Dear colleague,

A top gate close to your dot changes which interaction term makes the addition energy vary from level to level. Two cells and four orbitals show this in closed form.

**The model**

Divide a thin disc of radius $R$ and area $A$ into an inner disc and a rim of equal area. Electrons are spinless, there is no magnetic field, and $\Delta$ is the mean level spacing. Let $\tau=+1$ on the rim and $-1$ inside. A level $a$ has rim weight $(1+m_a)/2$ and inner weight $(1-m_a)/2$.

Level $a$ is the lower state of one pair of orbitals, one orbital per cell, with bias $\pm\epsilon$ and hopping $J$:
$$H=\pm\frac{\epsilon}{2}\tau_z-J\tau_x,\qquad m_a=\mp s,\qquad s=\frac{\epsilon}{\sqrt{\epsilon^2+4J^2}} .$$
Level $b$ is the lower state of a second such pair, shifted by a constant energy. The two bias signs are independent and equally likely. The wave functions are held fixed while the interaction acts.

**Where the conductance enters**

I choose $s$ to match a diffusive dot in which an imbalance between the cells decays as $e^{-\Gamma |t|}$. Define $g=\hbar\Gamma/\Delta$, with $g\gg1$. The matrix elements of $\tau$ between neighbouring levels then obey
$$\langle \tau_{ab}^2\rangle=\frac{\Delta}{2\pi\hbar}\int_{-\infty}^{\infty}e^{-\Gamma|t|}\,dt=\frac{1}{\pi g}.$$
Assume that the ensemble is unchanged when two neighbouring real states are rotated into each other. The pair $\big((\tau_{aa}-\tau_{bb})/2,\ \tau_{ab}\big)$ turns as a plane vector, so $\langle(\tau_{aa}-\tau_{bb})^2\rangle=4\langle\tau_{ab}^2\rangle$. For uncorrelated diagonal elements of zero mean this gives
$$s^2=\langle m_a^2\rangle=\frac{2}{\pi g}.$$

**Screening at fixed charge**

Let $N$ be the total added charge in units of the electron charge, and $M$ its rim part minus its inner part. The Coulomb energy is
$$\tfrac12\left(U_{00}N^2+2U_{01}NM+U_{11}M^2\right).$$
All other electrons form a background of fixed total charge, which responds linearly. Each cell has density of states $1/(2\Delta)$, so a background imbalance $M$ costs the further energy $\Delta M^2/2$.

An electron in level $a$ couples to the background through $(U_{01}+U_{11}m_a)M$. Minimising over $M$ gives the screened interaction of two electrons:
$$W_{ab}=U_{00}+U_{01}(m_a+m_b)+U_{11}m_am_b-\frac{(U_{01}+U_{11}m_a)(U_{01}+U_{11}m_b)}{\Delta+U_{11}} .$$
Collecting powers of $m$,
$$W_{ab}=W_0-\Delta x\,(m_a+m_b)+\frac{\Delta U_{11}}{\Delta+U_{11}}\,m_am_b,\qquad x=-\frac{U_{01}}{\Delta+U_{11}},$$
with $W_0=U_{00}-U_{01}^2/(\Delta+U_{11})$.

Each term has a clear meaning:

- $W_0$ is the same for every pair of levels. It is the charging term of the universal Hamiltonian.
- $x$ is the imbalance that the background forms around one evenly spread added electron. That electron therefore leaves a share $(1+x)/2$ of its charge on the rim. The accompanying one-body potential is $-\Delta x\,\tau$ plus a constant.
- The product term is the fluctuating part of the screened two-body interaction.

If $E_a$ is the energy to add an electron to level $a$ of the reference dot, including the polarisation it causes, the addition spacing is $E_b-E_a+W_{ab}$. What follows concerns $W_{ab}$.

**Fluctuations in closed form**

The four sign choices give three values of $W_{ab}-W_0$. With $w=\Delta U_{11}/(\Delta+U_{11})$ they are $ws^2-2\Delta xs$, $ws^2+2\Delta xs$ and, twice, $-ws^2$. Their mean is zero and their variance is
$$\operatorname{var}W_{ab}=2\Delta^2x^2s^2+w^2s^4=\frac{4\Delta^2x^2}{\pi g}+\frac{4w^2}{\pi^2g^2}.$$
At fixed $x$ and $w/\Delta$, the edge charge contributes an rms of order $\Delta/\sqrt g$ and the screened interaction one of order $\Delta/g$. The two are equal at
$$g_*=\frac{U_{11}^2}{\pi U_{01}^2},$$
and the edge term is the larger one for $g>g_*$.

**What the gate does**

Let the gate be a grounded metal plane at distance $d$, in a uniform medium of relative permittivity $\varepsilon_r$. With $k=e^2/(4\pi\varepsilon_0\varepsilon_r)$, two electrons in the dot interact through
$$k\left(\frac1r-\frac1{\sqrt{r^2+4d^2}}\right),$$
whose integral over the plane is $4\pi kd$. For $d\ll R$ it acts as a contact interaction of this strength. To first order in $d$,
$$U_{00}=U_{11}=\frac{4\pi kd}{A},\qquad U_{01}=\frac{4\pi kd}{A^2}\int\tau\,d^2r=0 .$$
The rim and the interior now cost the same, the added charge spreads evenly, and the edge potential drops out. In this limit $U_{01}/U_{11}\to0$ and $g_*\to\infty$.

At finite $d$, with charge spread evenly within each cell,
$$U_{ij}=\frac kR\int_0^\infty dq\,\left(1-e^{-2qd/R}\right)F_iF_j,$$
$$F_0=\frac{2J_1(q)}q,\qquad F_1=F_0-\frac{2\sqrt2\,J_1(q/\sqrt2)}q .$$
Without a gate the exponential is absent and the integrals close. Using complete elliptic integrals of parameter $1/2$, and $C=\frac{8}{3\pi}\left[3E(\tfrac12)-K(\tfrac12)\right]$,
$$U_{01}=\frac kR\left(\frac{16}{3\pi}-C\right),\qquad U_{11}=\frac kR\left(\frac{16(1+\sqrt2)}{3\pi}-2C\right).$$

**Numbers**

I take a model semiconductor dot with assumed radius $R=$ 400 nm, gate distance $d=$ 10 nm, effective mass 0.1 $m_e$, $\varepsilon_r=$ 12 and $g=$ 10. A parabolic band gives $\Delta=2\hbar^2/(m^*R^2)=$ 9.52 µeV. The matching condition gives $s=$ 0.252, or a bias-to-hopping ratio $\epsilon/J=$ 0.521.

| Quantity | No gate | Gate at $d$ |
|---|---:|---:|
| $U_{01}/U_{11}$ | −0.457 | −0.0510 |
| Rim share of added charge (%) | 71.0 | 51.8 |
| Edge part of rms $W_{ab}$, in $\Delta$ | 0.150 | 0.0130 |
| Interaction part of rms $W_{ab}$, in $\Delta$ | 0.0586 | 0.0456 |
| Total rms $W_{ab}$, in $\Delta$ | 0.161 | 0.0474 |
| Crossover $g_*$ | 1.52 | 122 |

The chosen $g$ lies above $g_*$ without the gate and below it with the gate. The edge charge therefore dominates in the open dot, and the two-body interaction dominates in the gated one. The gate at finite distance leaves a small $U_{01}$, so the order $\Delta/g$ leads for $g<g_*$.

The gate distance $d$ runs from 10 nm to 400 nm in the plot of the two parts of the rms $W_{ab}$, with $R=$ 400 nm, effective mass 0.1 $m_e$, $\varepsilon_r=$ 12 and $g=$ 10 held fixed. The interaction part changes little, while the edge part rises steeply from below it, crosses it and approaches its value without a gate.

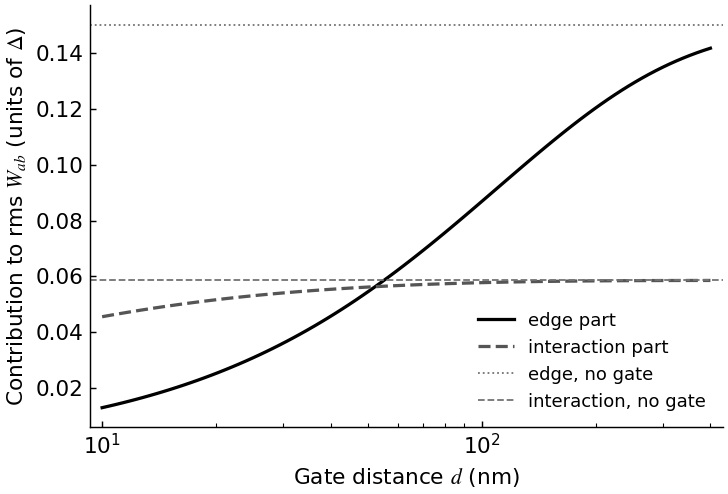

**Comparison with the general statement**

For many diffusion modes $f_n$, normalised by $\int f_nf_{n'}\,d^2r=A\delta_{nn'}$, write $A|\psi_a|^2=1+\sum_n m_{an}f_n$. Take the $m_{an}$ as uncorrelated, with zero mean and variance $2/(\pi g_n)$, where $g_n=\hbar\Gamma_n/\Delta$ and $\Gamma_n$ is the decay rate of mode $n$.

In the Thomas–Fermi approximation, an added density $\delta n(r)$ comes with the potential $V=\text{const}-\Delta A\,\delta n$. Its diagonal elements have variance
$$\operatorname{var}V_{aa}=\sum_nV_n^2\,\frac{2}{\pi g_n},\qquad V_n=\frac1A\int Vf_n\,d^2r .$$
For strong local screening the two-body interaction is $\Delta A\,\delta(r-r')$, and its direct elements $\Delta\left(1+\sum_nm_{an}m_{bn}\right)$ have variance $\Delta^2\sum_n\left(2/\pi g_n\right)^2$.

At fixed dot shape all $g_n$ scale together, which gives rms values of order $\Delta/\sqrt g$ and $\Delta/g$. The two-cell model keeps one mode, $f_1=\tau$, with $V_1=-\Delta x$. Its product term reaches the strong-screening form for $U_{11}\gg\Delta$. In both descriptions an evenly spread $\delta n$ makes every $V_n$ vanish, and the fluctuations of order $\Delta/g$ remain.